# Strain breadth from two lattice planes

At each prompt, predict the next step before reading on.

## Premises and conventions

A film consists of diffracting domains. Each domain has $N$ identical planes parallel to the surface, with spacing $d(1+e)$, where $d$ is the mean spacing. The strain $e$ is uniform within a domain. Between domains it varies with the Gaussian density

$$p(e)=\frac{1}{\sqrt{2\pi}\,\varepsilon}\exp\left(-\frac{e^2}{2\varepsilon^2}\right),\qquad \varepsilon\equiv e_{\rm rms}\ll1 .$$

Scattering is kinematic: amplitudes add within a domain, and intensities add between domains. Each plane scatters with unit amplitude, and there is no instrumental broadening.

In a symmetric scan at wavelength $\lambda$ and scattering angle $\psi$, the scattering vector is normal to the planes and has length $q=(4\pi/\lambda)\sin(\psi/2)$. The reflection of order $m$ lies at $\psi=2\theta$, where $2d\sin\theta=m\lambda$. The offset from it is $x=qd-2\pi m$.

The **integral breadth** is the area of a profile divided by its peak height. We write it as $B$ on the $x$ scale and as $\beta$ on the scale of the scattering angle $2\theta$, in radians.

The phase difference between neighbouring planes is

$$qd(1+e)=2\pi m+x+2\pi me+xe .$$

The model keeps first order in $x$ and $e$, so it drops the product $xe$. Strain then shifts a domain's pattern rigidly by $-2\pi me$ along $x$. The pattern has period $2\pi$, and its area is taken over one period.

## Step 1: two planes

One plane has no spacing to strain, so the smallest domain has two. Its intensity is

$$I_2=\left|1+\exp[i(x+2\pi me)]\right|^2=2+2\cos(x+2\pi me).$$

> **Predict.** When you average over domains, do the fringes move or fade?

The strain phase $2\pi me$ is Gaussian, with zero mean and standard deviation $s=2\pi m\varepsilon$. For any integer $n$, the Fourier transform of a Gaussian gives

$$\langle\exp(i\,n\,2\pi me)\rangle=\exp(-n^2s^2/2)=V^{n^2},\qquad V=\exp(-s^2/2). \tag{1}$$

With $n=1$,

$$\langle I_2\rangle=2\left(1+V\cos x\right).$$

The fringes stay in place and fade. Their visibility, the difference of maximum and minimum divided by their sum, falls from 1 to $V$.

## Step 2: the strain profile

> **Predict.** Which profile, convolved with the unstrained fringes, produces this fading? What is its integral breadth?

An average of rigidly shifted copies is a convolution with the density of the shifts. That density is the strain profile,

$$K(x)=\frac{1}{\sqrt{2\pi}\,s}\exp\left[-\frac{1}{2}\left(\frac{x}{s}\right)^2\right].$$

It has unit area and height $1/(\sqrt{2\pi}\,s)$, so its integral breadth is

$$B_\varepsilon=\sqrt{2\pi}\,s=2\sqrt{-\pi\ln V}. \tag{2}$$

Given the Gaussian shape, the visibility of two planes therefore fixes the strain breadth. The shift does not depend on $N$, so the same $K$ applies to a domain of any thickness.

## Step 3: conversion to angle

> **Predict.** $B_\varepsilon$ is proportional to $m$. Does $m$ remain as a factor on the angular scale?

At $\psi=2\theta$, Bragg's law gives

$$\frac{dx}{d\psi}=\frac{2\pi d}{\lambda}\cos\theta=\pi m\cot\theta .$$

We take this slope as constant across the line, so that $\beta=B\tan\theta/(\pi m)$. Inserting (2) with $s=2\pi m\varepsilon$ cancels $m$:

$$\boxed{\beta_\varepsilon=2\sqrt{2\pi}\,e_{\rm rms}\tan\theta} \tag{3}$$

The Williamson–Hall strain is defined by $\beta_\varepsilon=4e_{\rm WH}\tan\theta$. Hence

$$\boxed{e_{\rm WH}=\sqrt{\pi/2}\;e_{\rm rms}} \tag{4}$$

## Step 4: the breadth of the whole line

> **Predict.** Is $B_\varepsilon$ also the integral breadth of the two-plane pattern?

It is not. That pattern has area $4\pi$ and height $2(1+V)$, so $B_2=2\pi/(1+V)$. Without strain this is still $\pi$, which is the size broadening of two planes.

A domain of $N$ planes contains $N-n$ pairs that are $n$ spacings apart. Each pair gives a two-plane fringe with $n$ times the phase, so (1) yields

$$\langle I_N\rangle=N\left[1+2\sum_{n=1}^{N-1}\left(1-\frac nN\right)V^{n^2}\cos nx\right].$$

The cosines integrate to zero, leaving the area $2\pi N$. Their coefficients are positive, so the peak is at $x=0$, and

$$B_N=\frac{2\pi}{H_N},\qquad H_N=1+2\sum_{n=1}^{N-1}\left(1-\frac nN\right)V^{n^2}. \tag{5}$$

The two-plane visibility thus determines the breadth for every $N$. Without strain, $H_N=N$, and the size breadth is $\beta_{\rm size}=\lambda/(Nd\cos\theta)$.

For $N\to\infty$ at fixed strain, Poisson's summation formula gives

$$H_\infty=\sum_{n=-\infty}^{\infty}V^{n^2}=\frac{\sqrt{2\pi}}{s}\sum_{k=-\infty}^{\infty}\exp\left[-\frac{1}{2}\left(\frac{k}{m\varepsilon}\right)^2\right].$$

The terms with $k\ne0$ are the tails of the periodic copies of $K$ centred at $x=2\pi k$. An isolated line is the term $k=0$, for which $2\pi/H_\infty=\sqrt{2\pi}\,s$. This recovers (2).

For finite $N$, the function $(1-|n|/N)V^{n^2}$ falls monotonically from 1 on both sides of $n=0$. Replacing its sum by the integral from $-N$ to $N$ therefore changes $H_N$ by at most 1. The integral gives

$$\beta_N\approx\frac{\beta_\varepsilon}{G(u)},\qquad G(u)=\operatorname{erf}u-\frac{1-\exp(-u^2)}{\sqrt\pi\,u},\qquad u=\frac{Ns}{\sqrt2}, \tag{6}$$

with $G\to1$ as $u\to\infty$.

## Step 5: comparison with the general statement

> **Predict.** Does the factor $\sqrt{\pi/2}$ come from the diffraction geometry or from the strain distribution?

Take domains that each give a sharp line, and any strain density $p(e)$ with a finite maximum $p_{\max}$. To first order in $e$, Bragg's law displaces a domain's line by $\Delta\psi=-2e\tan\theta$. The profile is then $p$, mirrored and stretched by $2\tan\theta$. At unit area its height is $p_{\max}/(2\tan\theta)$, so

$$\beta_\varepsilon=\frac{2\tan\theta}{p_{\max}},\qquad e_{\rm WH}=\frac{1}{2p_{\max}}.$$

For the Gaussian, $p_{\max}=1/(\sqrt{2\pi}\,\varepsilon)$, which reproduces the two-plane results (3) and (4). A rectangular density with the same standard deviation extends to $\pm\sqrt3\,\varepsilon$ and gives $e_{\rm WH}=\sqrt3\,\varepsilon$. The factor $\tan\theta$ comes from the geometry, and $\sqrt{\pi/2}$ comes from the Gaussian shape.

## Step 6: numbers

Model a cold-deposited copper film as a face-centred cubic lattice with its close-packed planes parallel to the surface and an assumed lattice parameter $a$ of 0.36 nm. Then $d=a/\sqrt3$ is 0.208 nm. Take $e_{\rm rms}$ = 0.001 and $\lambda$ = 0.154 nm. The angles and breadths below belong to this model.

> **Predict.** Which columns change between the first-order reflection ($m=1$) and the second-order reflection ($m=2$)?

| Reflection | $\theta$ (degrees) | $1-V$ | $\beta_\varepsilon$ (rad) | $\beta_\varepsilon$ (degrees) | $\beta_\varepsilon/(4\tan\theta)$ |
|---|---|---|---|---|---|
| First order | 21.7 | 1.97 × 10⁻⁵ | 0.00200 | 0.115 | 0.00125 |
| Second order | 47.8 | 7.90 × 10⁻⁵ | 0.00553 | 0.317 | 0.00125 |

The breadth grows by the ratio of the tangents, 2.77, while the last column, $e_{\rm WH}$, stays the same. Reporting $e_{\rm WH}$ as $e_{\rm rms}$ would overstate the standard deviation by 25.3 percent.

> **Predict.** For finite domains, is the total breadth the sum $\beta_{\rm size}+\beta_\varepsilon$?

Equation (6) gives these values for the first-order line at three assumed domain sizes:

| $N$ | $Nd$ (nm) | $\beta_N$ (degrees) | $\beta_N/\beta_\varepsilon$ | $(\beta_{\rm size}+\beta_\varepsilon)/\beta_\varepsilon$ |
|---|---|---|---|---|
| 100 | 20.8 | 0.472 | 4.12 | 4.99 |
| 400 | 83.1 | 0.167 | 1.46 | 2.00 |
| 2000 | 416 | 0.122 | 1.07 | 1.20 |

In each row the sum exceeds the total breadth, and the total breadth exceeds the strain breadth. As the domains thicken, $\beta_N$ approaches $2\sqrt{2\pi}\,e_{\rm rms}\tan\theta$.

The plot below shows the breadths of the first-order line against $N$, with $e_{\rm rms}$ = 0.001 and $\lambda$ = 0.154 nm held fixed. The total breadth $\beta_N$ follows $\beta_{\rm size}$ for thin domains and levels off at $\beta_\varepsilon$ = 0.115 degrees for thick ones. The sum approaches $\beta_N$ in both limits, but overstates it by 37 percent where the size and strain breadths are equal, near $N$ = 400.

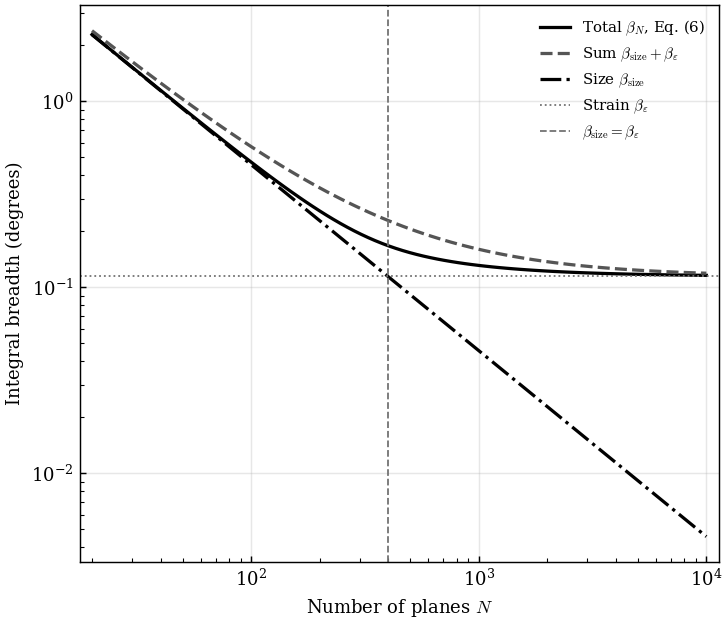

